# One silver level on its way to full occupation

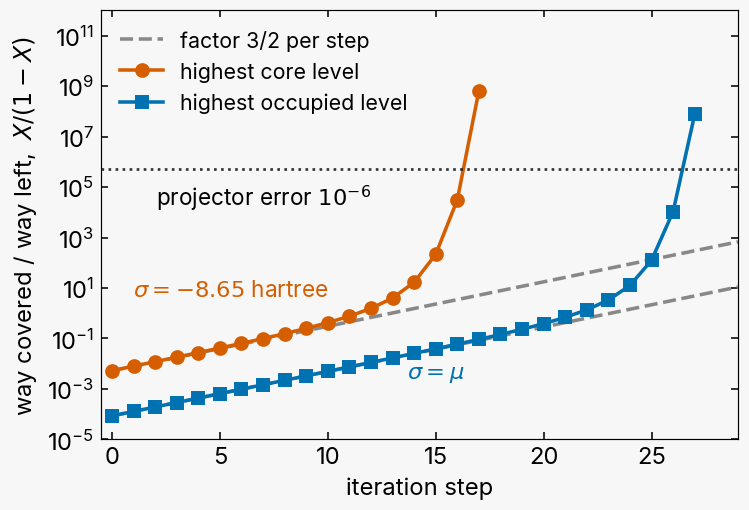

The graph follows two energy levels of a free Ag⁺ ion through a repeated matrix calculation. The horizontal axis counts iteration steps from 0 to 29. The vertical axis is logarithmic, from $10^{-5}$ to about $10^{12}$, and shows the way a level has covered divided by the way it has left.

Blue squares, joined by a line, belong to the highest occupied level. They start at the lower left, just under $10^{-4}$, and climb for some twenty steps in an almost perfectly straight line. Then the line bends upwards, gently at first, and ends nearly vertical. The last square, at step 27, lies just below $10^8$.

Orange circles belong to the highest core level. They trace the same shape, but start about sixty times higher and turn upwards earlier. From each starting point a grey dashed straight line marks growth by exactly 3/2 per step. The two dashed lines are parallel, and each coloured curve hugs its own before leaving it upwards. A dotted horizontal line at $5\times10^5$ marks a projector error of $10^{-6}$.

## What happens to the blue level

The purpose is to sort levels into those below a chosen energy $\sigma$ and those above it, without first finding the levels one by one. Each level of energy $E$ receives a number

$$X_0=\frac{\sigma-E}{\sigma-a},$$

where $a$ is the lowest level, the silver 1s at $-928.31$ hartree. The energies come from a scalar-relativistic density-functional calculation. The highest of the 27 levels kept lies at $-0.236$ hartree, much closer to $\sigma$ than $a$ is, so every $X_0$ lies between $-1$ and $1$. Every step replaces $X$ by $\tfrac12X(3-X^2)$, which drives positive numbers in this range to $+1$ and negative ones to $-1$. The occupation assigned to the level is $(1+X)/2$.

For the blue curve, $\sigma$ is the chemical potential $\mu$, midway between the highest occupied and the lowest empty level. Our level lies only 0.079 hartree below it, on a scale 928 hartree long. It therefore starts with $X_0\approx8.6\times10^{-5}$, an occupation barely above one half. All deeper levels start with a larger $X$ and stay ahead, so this one decides when the occupied set is finished.

While $X$ is small, the cubic term hardly matters and each step multiplies $X$ by 3/2. That is the straight part. Only between steps 21 and 22 does the blue curve pass a ratio of 1, where the level is halfway to its goal. Five steps later it is beyond the dotted line.

The steep finish does not come from $X$ growing faster. Its growth factor actually falls below 3/2 as it nears 1. What collapses is the distance left: if $X=1-e$ with small $e$, the next step leaves about $\tfrac32e^2$. The plotted ratio $r$ then becomes roughly $\tfrac23r^2$. Test this on the last two squares: from about $10^4$, the rule predicts

$$\tfrac23\,(10^4)^2\approx7\times10^7,$$

which is where the final square sits. One more such step would carry the ratio past $10^{15}$. In exact arithmetic, a far stricter error target would thus cost hardly any extra work.

## What a narrow gap costs

For the orange curve, $\sigma=-8.65$ hartree lies in the wide gap between core and valence levels, and the iteration picks out the core alone. The highest core level is 4.86 hartree from $\sigma$, about 61 times as far as the blue level is from $\mu$. Since both levels obey the same rule, this head start is worth

$$\frac{\ln 61}{\ln 1.5}\approx10\ \text{steps}.$$

Slide the blue curve left by that amount and it falls on the orange one, along the straight part and the steep part alike. The place where orange crosses the dotted line confirms the estimate.

So a gap 61 times narrower does not need 61 times the work. It adds a fixed number of steps, all spent in the slow straight climb, and the finish stays equally short.

The blue result is a sharp division into full and empty levels. It can stand in for a thermal Fermi distribution here because the gap is wide compared with the chosen $k_BT=0.005$ hartree. With levels close to $\mu$, the iteration would still push them to full or empty, while the thermal occupations would lie in between.